\section*{Soft-sphere film thickness: the rigid-wall assumption}

A silicone rubber sphere of radius $R$ is pressed with load $W$ towards flat germanium across slurry of constant viscosity $\mu$. The mean surface speed is $U$. Treating the germanium as rigid puts the rubber's modulus alone into the film-thickness law. This page lets the germanium deform and finds the first change in the film thickness $h$.

\subsection*{Where the assumption enters}

Both solids are smooth, linear elastic half-spaces at small slopes. Normal displacements caused by shear traction are left out. With Young's moduli $Y_i$ and Poisson ratios $\nu_i$, define $E_i=Y_i/(1-\nu_i^2)$, where $i=s$ is the sphere and $i=w$ the wall. Both surfaces carry the same pressure, so their compliances add:
\begin{equation}
\frac1E=\frac1{E_s}+\frac1{E_w}=\frac{1+\beta}{E_s},\qquad \beta=\frac{E_s}{E_w}.
\end{equation}
The rigid wall is $\beta=0$.

The modulus acts in two places. First, it sets the Hertz contact radius,
\begin{equation}
a^3=\frac{3WR}{4E}.
\end{equation}
Second, it sets the inlet pressure. At a small distance $s$ from the contact edge, Hertz theory gives
\begin{equation}
p\simeq\frac{2\sqrt2}{\pi}\frac{E\sqrt{as}}{R}\ \text{(inside)},\qquad
g\simeq\frac{8\sqrt2}{3\pi}\frac{\sqrt a\,s^{3/2}}{R}\ \text{(outside)},
\end{equation}
where $g$ is the gap. Let the inlet have length $l$. Matching the gap to $h$ and the pressure gradient to the viscous one gives, up to pure numbers,
\begin{equation}
h\sim\frac{\sqrt a\,l^{3/2}}{R},\qquad
\frac{E\sqrt a}{R\sqrt l}\sim\frac{\mu U}{h^2}.
\end{equation}
Eliminating $l$, and collecting the pure numbers in $C$,
\begin{equation}
h=C\left(\frac{\mu U}{E}\right)^{3/5}\frac{R^{4/5}}{a^{2/5}}
=C\left(\tfrac43\right)^{2/15}R^{2/3}(\mu U)^{3/5}E^{-7/15}W^{-2/15}.
\end{equation}
The matching requires $l\ll a$. Since $l/a\sim(hR/a^2)^{2/3}$, this means that $h$ is much smaller than the indentation $a^2/R$.

\subsection*{First correction}

Scaling lengths along the inlet by $l$, gaps by $h$ and pressures by $Eh/l$ removes $\beta$ from the inlet equations, so $C$ does not change. At fixed $R$, $W$, $\mu$ and $U$,
\begin{equation}
\frac{h}{h_{\rm rigid}}=(1+\beta)^{3/5}(1+\beta)^{-2/15}
=(1+\beta)^{7/15}=1+\frac{7}{15}\beta+O(\beta^2).
\end{equation}
The more compliant inlet thickens the film; the wider contact takes back part of the gain.

The product of the inlet factor $(1+\beta)^{3/5}$ and the contact factor $(1+\beta)^{-2/15}$ is plotted against $\beta$ at fixed $R$, $W$, $\mu$ and $U$, together with each factor and the first-order result. The film thickness follows the straight line at small $\beta$ and then falls below it: at $\beta=1$ the ratio $h/h_{\rm rigid}$ is 1.38, against 1.47 to first order.

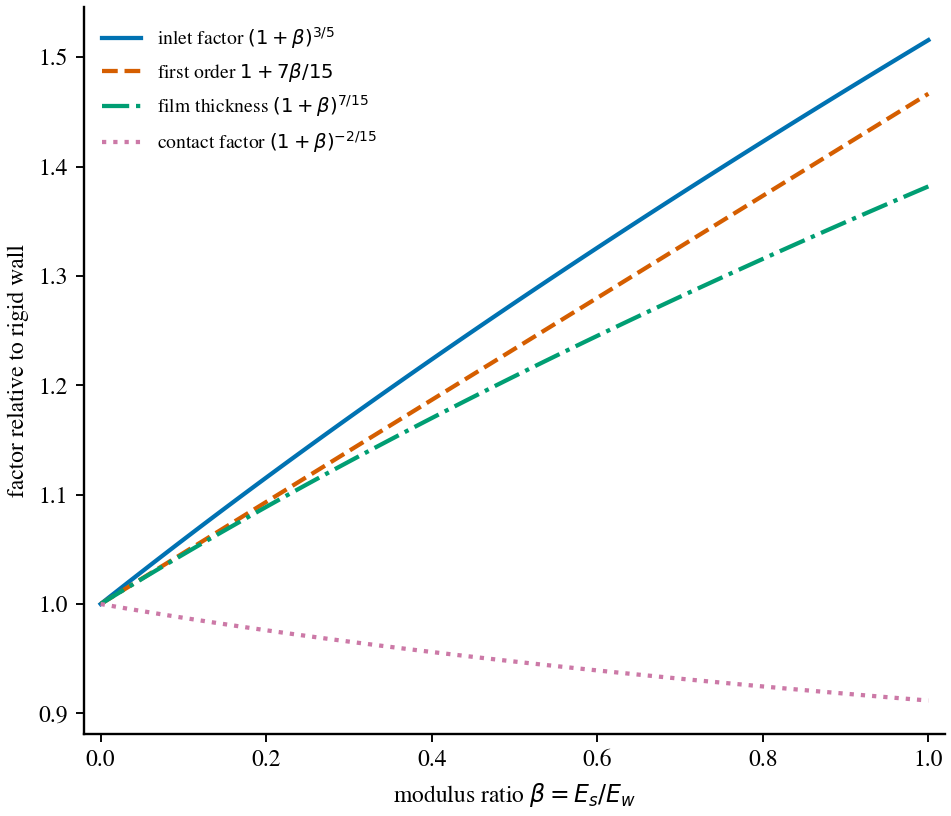

\subsection*{Size for rubber on germanium}

The rubber is a model solid with assumed $Y_s=$ 2 MPa and $\nu_s=$ 0.5, so $E_s=$ 2.67 MPa. For germanium, the compiled constants $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015) define an isotropic model wall by Voigt averaging:
\begin{equation}
B=\frac{C_{11}+2C_{12}}3,\quad
G=\frac{C_{11}-C_{12}+3C_{44}}5,\quad
E_w=\frac{4G(3B+G)}{3B+4G}.
\end{equation}
This gives $E_w=$ 141 GPa and $\beta=$ 1.89 × 10⁻⁵. The fractional correction is $7\beta/15=$ 8.83 × 10⁻⁶.

For an absolute size, take $R=$ 10 mm, $W=$ 0.1 N and $U=$ 10 mm/s, with assumed $\mu=$ 1 mPa s and $C=$ 1. The rigid-wall film is 65.7 nm thick, and $hR/a^2=$ 0.00153, so the matching condition is met. Wall compliance adds 0.581 pm.

Because $(1+\beta)^{7/15}\le1+7\beta/15$, the correction stays below 1\% for any wall with $E_w/E_s>$ 46.7. The model germanium wall meets this condition, so $E$ may be replaced by $E_s$ at that tolerance.